# Phonon traffic and collision rates

Electrons in a model oxide, with rough typical parameters for silicon dioxide, emit and absorb 63 meV phonons. The rates follow from the golden rule for a parabolic band. The lattice is at 300 K, and the electrons are given a Maxwell distribution at a chosen temperature.

Define two ratios of emission to absorption:

- $R$ compares the collision rates of one electron: solid to dashed blue curve at the right edge of panel (a).
- $r$ compares the traffic of a whole population between two energies: pink curve to pink triangle at 25 meV in panel (c).

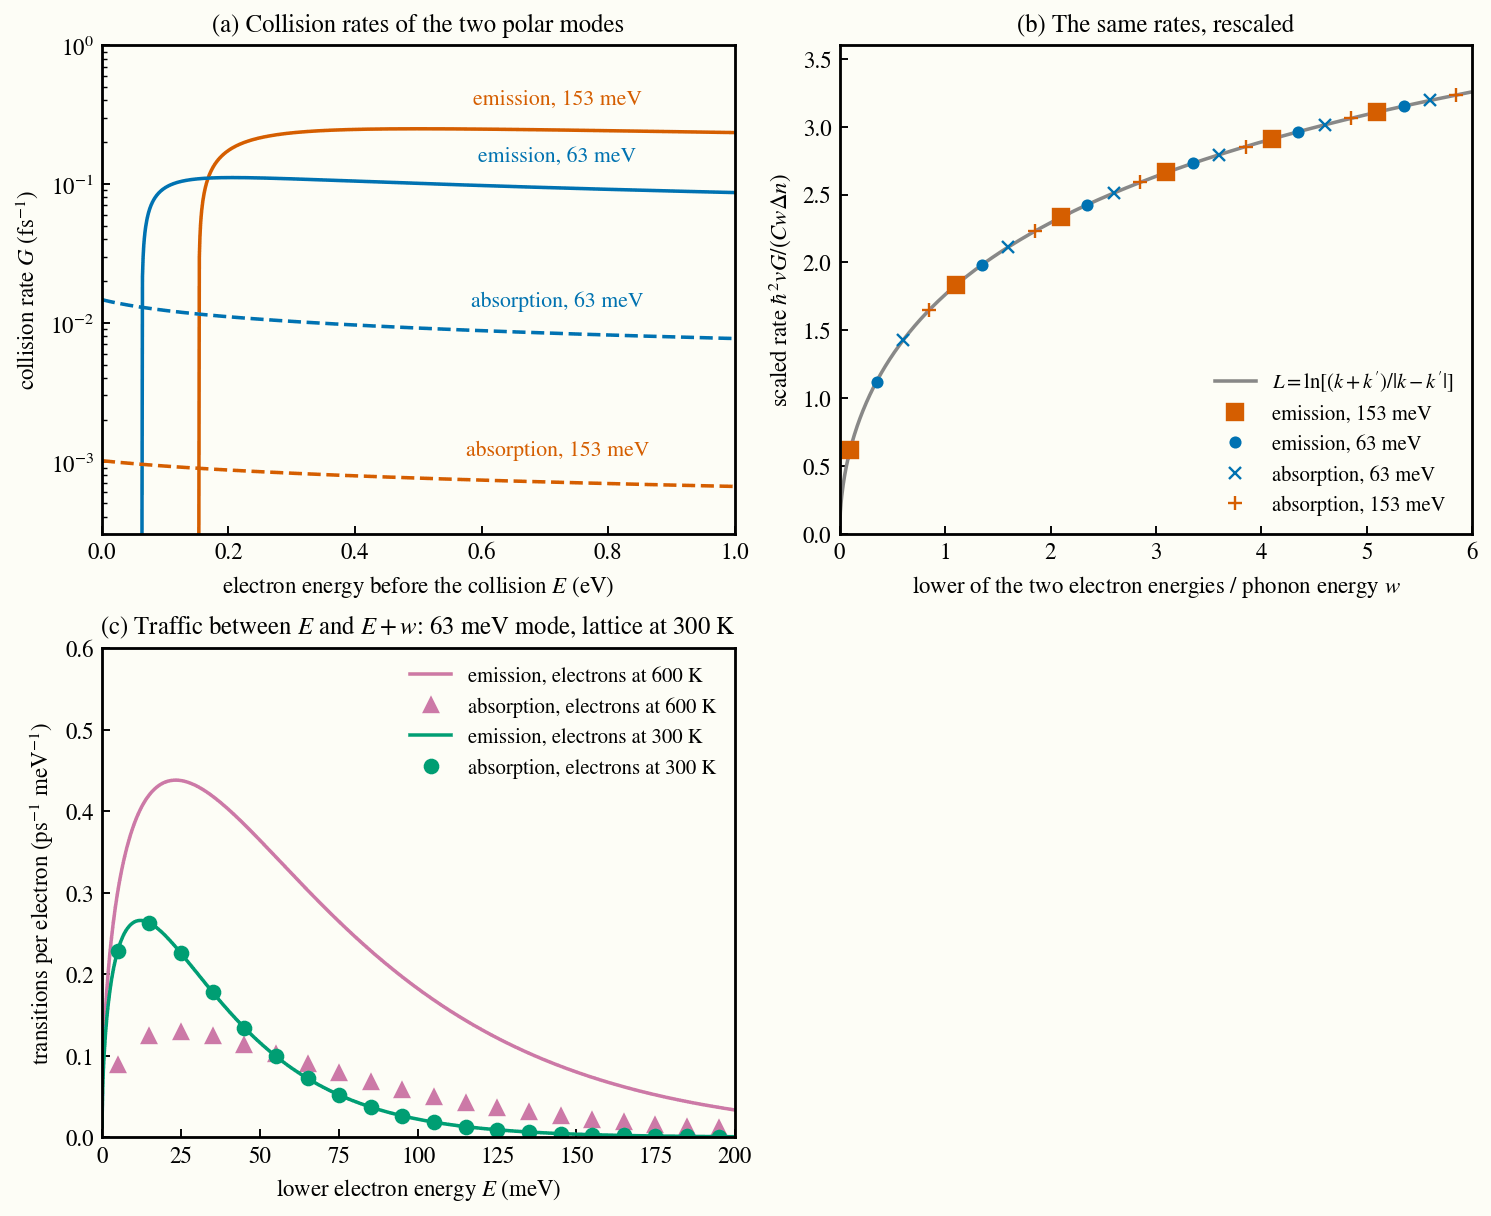

**Which relation holds, within reading accuracy?**

A. $r \approx R$

B. $r \approx R/2$

C. $r \approx \sqrt{R}$

D. $r \approx 1$

**Answer: C.** At 1 eV a 63 meV change hardly alters the electron's motion, so $R$ is nearly the phonon factor $(N+1)/N = e^{w/k_BT_L}$. Here $N$ is the phonon occupation, $w$ the phonon energy and $T_L$ the lattice temperature.

The traffic contains the same factor, multiplied by the population per state at $E+w$ relative to that at $E$. For electrons at $2T_L$ this is $e^{-w/2k_BT_L}$, which cancels half the exponent. Square your reading of $r$ and compare it with $R$.

**Why the others fail**

- **A** leaves out the populations. Emission starts from the upper energy, where each state holds fewer electrons. With $R \approx 11$ and the triangle at 0.13, the pink curve would have to reach about 1.4, far above the panel.
- **B** halves the ratio because the electron temperature is doubled. But temperature acts in the exponent. The curve would need to stand near 0.7, still above the frame.
- **D** describes the green data, where the circles lie on the curve. There electrons and lattice share one temperature, and the population factor cancels the phonon factor completely.